# Lorentz–Lorenz test of density-driven optical contrast

## Conventions and statement

A phase-change material of fixed composition is represented by point dipoles in vacuum, one per atom. Their number density is $N=\rho/\bar m$, where $\rho$ is the mass density and $\bar m$ the mean atomic mass. For Sb₂Te₃, $\bar m=(2m_{\rm Sb}+3m_{\rm Te})/5$. Every atom is given the same scalar polarisability $\alpha$, which stands for the mean over the composition. It is defined in SI units by $\mathbf p=\alpha\mathbf E_{\rm loc}$, where $\mathbf E_{\rm loc}$ is the field at the atom from all sources other than the atom itself.

Fields vary as $e^{-i\omega t}$, and the vacuum wavenumber is $k=\omega/c=2\pi/\lambda$. The medium is linear, non-magnetic and transparent at the wavelength $\lambda$, with $\alpha$ real and positive. The relation to be derived for the refractive index $n$ is

$$
f(n)\equiv\frac{n^2-1}{n^2+2}=\frac{N\alpha}{3\varepsilon_0},\qquad 0<\frac{N\alpha}{3\varepsilon_0}<1. \tag{1}
$$

At fixed $\alpha$ it makes $f$ proportional to the density. The first derivation obtains it from electrostatics, the second from the self-consistency of a scattered wave.

## Derivation 1: the electrostatic local field

Let $\mathbf E$ be the macroscopic field and $\mathbf P=N\mathbf p$ the polarisation. Around one atom draw a sphere whose radius is large compared with the atomic spacing and small compared with $\lambda/n$. Both $\mathbf E$ and $\mathbf P$ are then taken as uniform over the sphere. The matter outside is treated as a continuum, and the dipoles inside are summed individually.

Removing the sphere from the continuum leaves a surface charge $-P\cos\theta$ on the cavity wall, with $\theta$ measured from $\mathbf P$. By symmetry its field at the centre is parallel to $\mathbf P$. The radius cancels between the area element and Coulomb's law, so that

$$
E_{\rm wall}=\frac{P}{4\pi\varepsilon_0}\,2\pi\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{P}{3\varepsilon_0}. \tag{2}
$$

The other atoms inside the sphere, at positions $\mathbf r_j$, carry equal dipoles $\mathbf P/N$. They add the field $\mathsf T\mathbf P/\varepsilon_0$, where

$$
\mathsf T=\frac{1}{4\pi N}\sum_j\frac{3\hat{\mathbf r}_j\hat{\mathbf r}_j-\mathsf 1}{r_j^3}. \tag{3}
$$

This tensor is taken to be the same at every site. It is symmetric, and each term has zero trace, so its principal values obey $T_1+T_2+T_3=0$. Along principal axis $i$ the condition $\mathbf P=N\alpha\mathbf E_{\rm loc}$ reads

$$
P_i=N\alpha\left[E_i+\left(\tfrac13+T_i\right)\frac{P_i}{\varepsilon_0}\right].
$$

Maxwell's equations give $P_i=\varepsilon_0(n_i^2-1)E_i$ for a transverse wave polarised along that axis. Eliminating $E_i$ yields

$$
\frac{1}{n_i^2-1}=\frac{\varepsilon_0}{N\alpha}-\frac13-T_i. \tag{4}
$$

At a site of cubic symmetry $\mathsf T$ is a multiple of the unit tensor, and its zero trace makes it vanish. For isotropically distributed neighbours its mean vanishes because the angular average of $3\cos^2\theta-1$ is zero. In either case, the identity

$$
\frac{1}{f(n)}=1+\frac{3}{n^2-1}
$$

turns Eq. (4) into $1/f=3\varepsilon_0/(N\alpha)$, which is Eq. (1).

For non-zero $\mathsf T$, summing Eq. (4) over the three axes removes the lattice sum:

$$
\frac13\sum_{i=1}^{3}\frac{1}{f(n_i)}=\frac{3\varepsilon_0}{N\alpha}. \tag{5}
$$

Equation (1) therefore holds in the anisotropic case with $f$ replaced by the harmonic mean of its three principal values.

## Derivation 2: self-consistent multiple scattering

Let the atoms fill the half-space $z>0$, illuminated at normal incidence by a wave $E_{\rm inc}\propto e^{ikz}$ polarised along $x$. A dipole $p\hat{\mathbf x}$ at the origin produces a retarded field whose $x$ component is $pG/\varepsilon_0$. For $r>0$,

$$
G(\mathbf r)=\left(k^2+\partial_x^2\right)\frac{e^{ikr}}{4\pi r}
=\frac{ik^3}{6\pi}\left[h_0(kr)+h_2(kr)\,P_2\!\left(\frac xr\right)\right]. \tag{6}
$$

Here $h_l$ is the spherical Hankel function of the first kind and $P_2$ the Legendre polynomial of degree two. The other two field components are odd in $x$ and cancel in the integrals below.

Around any atom, the mean density of other atoms is taken as zero within an exclusion radius $a$ and as $N$ beyond it. The mean dipole at one point is taken to be unaffected by fixing an atom at another point. The mean dipole then obeys

$$
\frac{p(\mathbf r)}{\alpha}=E_{\rm inc}(\mathbf r)+\frac{N}{\varepsilon_0}\int_{|\mathbf r'-\mathbf r|>a}G(\mathbf r'-\mathbf r)\,p(\mathbf r')\,d^3r'. \tag{7}
$$

The integral runs over the sample, and a vanishing positive imaginary part of $k$ makes it converge. In the bulk we seek a solution $p\propto u=e^{iqz}$ with $q\ne k$, and define the index by $n=q/k$.

In the region of integration $\nabla^2G=-k^2G$ and $\nabla^2u=-q^2u$. Hence

$$
(q^2-k^2)\,uG=u\nabla^2G-G\nabla^2u,
$$

and Green's theorem converts the integral into two surface terms, one on the sample boundary and one on the exclusion sphere.

The boundary term is a superposition of fields $G$ with sources on the boundary. As a function of $\mathbf r$ it obeys the wave equation with wavenumber $k$, as does $E_{\rm inc}$. The left side of Eq. (7) and the sphere term both vary as $e^{iqz}$. Waves of different wavenumber are linearly independent, so the boundary term must cancel the incident wave; this is the Ewald–Oseen extinction theorem. With the origin at the atom considered, what remains is

$$
1=\frac{N\alpha}{\varepsilon_0}\,S,\qquad
S=-\frac{a^2}{q^2-k^2}\oint_{r=a}\left(u\,\partial_rG-G\,\partial_ru\right)d\Omega. \tag{8}
$$

The expansion of a plane wave in spherical Bessel functions $j_l$ gives the angular averages

$$
\langle u\rangle=j_0(qr),\qquad
\langle u\,P_2(x/r)\rangle=-P_2(0)\,j_2(qr)=\tfrac12 j_2(qr).
$$

Inserting Eq. (6) into Eq. (8) then gives

$$
S=-\frac{2ik^3a^2}{3(q^2-k^2)}\left(W_0+\tfrac12W_2\right), \tag{9}
$$

where $W_l=j_l(qr)\,\partial_rh_l(kr)-h_l(kr)\,\partial_rj_l(qr)$ at $r=a$.

For small argument $\xi$, the leading terms are $j_0\simeq1$, $j_2\simeq\xi^2/15$, $h_0\simeq-i/\xi$ and $h_2\simeq-3i/\xi^3$. In the long-wavelength limit $qa\to0$ they give $a^2W_0\to i/k$ and $a^2W_2\to iq^2/k^3$. Therefore

$$
S\to\frac{2k^2+q^2}{3(q^2-k^2)}=\frac{n^2+2}{3(n^2-1)}=\frac{1}{3f(n)},
$$

and Eq. (8) becomes Eq. (1).

The leading correction follows by enlarging the exclusion sphere, which removes a shell from the integral:

$$
\frac{dS}{da}=-\frac{2ik^3a^2}{3}\left[h_0(ka)j_0(qa)+\tfrac12h_2(ka)j_2(qa)\right]\simeq-\frac{10+n^2}{15}\,k^2a. \tag{10}
$$

Integration from zero radius gives

$$
S=\frac{1}{3f(n)}-\frac{10+n^2}{30}(ka)^2+O\!\left((ka)^3\right). \tag{11}
$$

## The test

Let the subscripts a and c denote the amorphous and crystalline phases at the same wavelength, and put $\eta=\rho_{\rm c}/\rho_{\rm a}$. If crystallisation changes the density and leaves $\alpha$ fixed, Eq. (1) predicts a crystalline index $n_\rho$ with $f(n_\rho)=\eta f(n_{\rm a})$. For $\eta f(n_{\rm a})<1$ this gives

$$
n_\rho=\sqrt{\frac{1+2\eta f(n_{\rm a})}{1-\eta f(n_{\rm a})}}. \tag{12}
$$

For an arbitrary crystalline index $n_{\rm c}$, dividing Eq. (1) for one phase by that for the other gives

$$
\frac{\alpha_{\rm c}}{\alpha_{\rm a}}=\frac{f(n_{\rm c})}{\eta f(n_{\rm a})}=\frac{f(n_{\rm c})}{f(n_\rho)}. \tag{13}
$$

Since $df/dn=6n/(n^2+2)^2$ is positive, **$n_{\rm c}>n_\rho$ is equivalent to $\alpha_{\rm c}>\alpha_{\rm a}$** under the premises of Eq. (1).

Consider an optically isotropic model of composition Sb₂Te₃ at a mid-infrared wavelength of 10 µm, with atomic masses of 121.76 amu for Sb and 127.60 amu for Te. Its densities and indices are assumed parameters, so the results are those of the model and are not data for the compound.

| Quantity | Amorphous | Crystalline |
|---|---|---|
| Assumed density (g cm⁻³) | 6.0 | 6.3 |
| Assumed index $n$ | 4.0 | 6.5 |
| $N$ (cm⁻³) | 2.88 × 10²² | 3.03 × 10²² |
| $f(n)$ | 0.833 | 0.932 |
| $\alpha/(4\pi\varepsilon_0)$ (Å³) | 6.90 | 7.35 |

The densification of 5.0 % predicts $n_\rho=$ 4.69, which is below the assumed crystalline index. Equation (13) requires the polarisability per atom to rise by 6.5 %.

The plot below shows the index given by Eq. (1) against density, with the polarisability held at either $\alpha_{\rm a}$ or $\alpha_{\rm c}$ from the table. Compression from $\rho_{\rm a}$ to $\rho_{\rm c}$ along the lower curve raises the index only from 4.0 to $n_\rho=$ 4.69. The remaining step to $n_{\rm c}=$ 6.5 is the vertical gap between the curves at $\rho_{\rm c}$, which is large for so small a change in $\alpha$ because $n$ rises steeply as $f$ approaches 1.

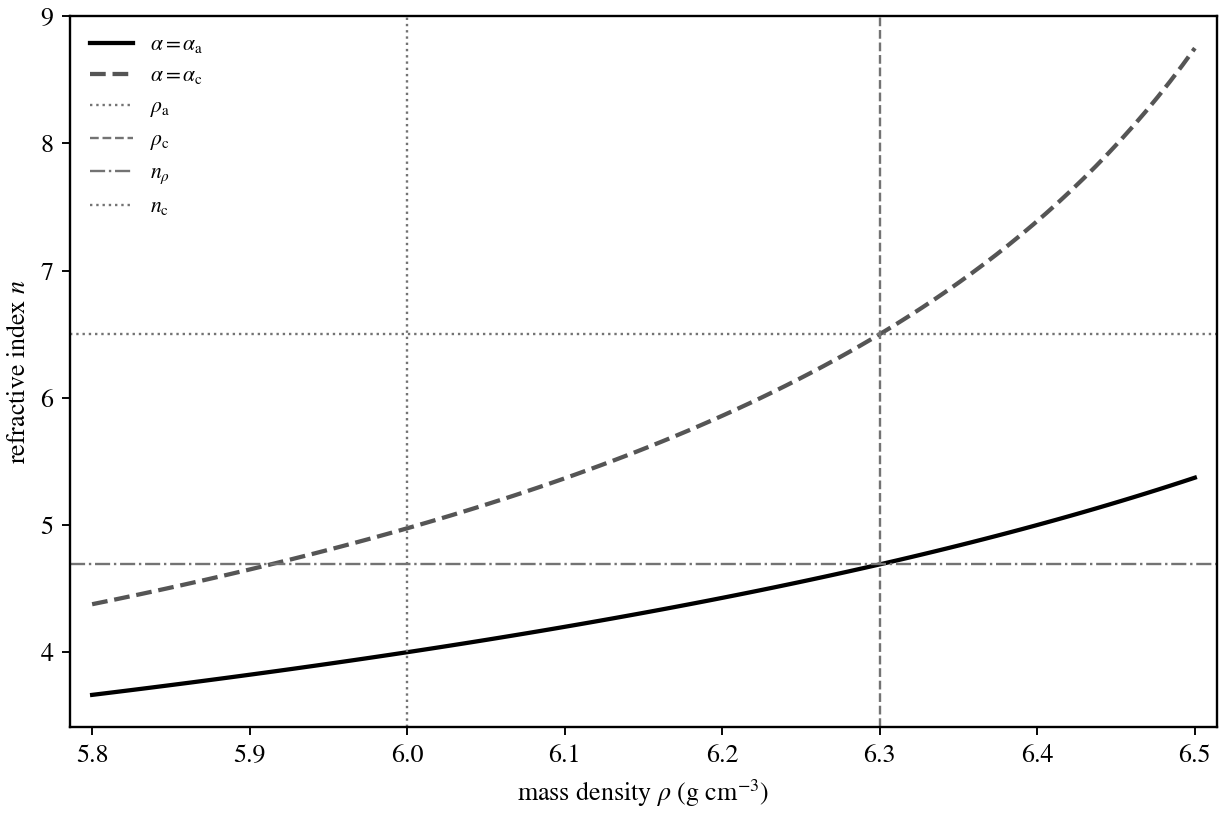

## What each route assumes

**The electrostatic route** assumes a length scale between the atomic spacing and the wavelength in the medium, equal dipoles on all atoms, and a common tensor $\mathsf T$. It takes the link between index and polarisation from the macroscopic Maxwell equations. Isotropy enters at the step $\mathsf T=0$, so Eqs. (4) and (5) also cover an anisotropic crystal whose sites all have the same tensor $\mathsf T$, with the same principal axes.

For such a crystal, one principal index above $n_\rho$ does not establish a larger $\alpha$. Keep $\alpha=\alpha_{\rm a}$ in the model and give $\mathsf T$ the principal values $(t,t,-2t)$, with

$$
t=\frac{1}{n_\rho^2-1}-\frac{1}{n_{\rm c}^2-1}. \tag{14}
$$

This value, $t=$ 0.0234, reproduces the index 6.5 along two axes, while the third index falls to 3.41. The anisotropic test must use the harmonic mean in Eq. (5). If all three principal indices exceed $n_\rho$, that equation does require $\alpha_{\rm c}>\alpha_{\rm a}$.

**The scattering route** uses neither a macroscopic field nor a dielectric constant, and it retains retardation. It assumes an isotropic pair distribution and a mean dipole that is unaffected by fixing a neighbour. It does not cover the anisotropic case.

By Eq. (10), a shell of small radius $r$ contributes to $S$ in proportion to $k^2r\,dr$. Isotropic short-range order therefore drops out as $k\to0$, and a rearrangement of that kind cannot alter the prediction at fixed $N$ and $\alpha$. In Eq. (11) the second term has the magnitude $f(n)(10+n^2)(ka)^2/10$ relative to the first. For an assumed exclusion radius of 0.3 nm this is 1.7 × 10⁻⁷ at the model's crystalline index, less than a thousandth of the fractional rise in $\alpha$.

**Both routes** assume that the whole response comes from point dipoles bound to atoms. Together with each route's premises above on the dipoles and their arrangement, this fixes the isotropic local-field coefficient at $1/3$ in both phases. If that coefficient were instead $1/3+t=$ 0.357 in the crystalline model, Eq. (4) would give the same contrast at fixed $\alpha$.

The step from polarisability to bonding needs one further premise, which neither route supplies: that $\alpha$ stays constant under compression as long as the bonding is unchanged. With this premise, $n_{\rm c}>n_\rho$ implies a change of bonding. If unchanged bonds instead give $\alpha\propto\rho^{\gamma}$, Eq. (1) gives $f\propto\rho^{1+\gamma}$, and the condition for an excess attributable to bonding becomes

$$
\frac{f(n_{\rm c})}{f(n_{\rm a})}>\eta^{\,1+\gamma}. \tag{15}
$$

The model satisfies this condition for $\gamma$ below 1.30, a range that includes the constant-polarisability case $\gamma=0$.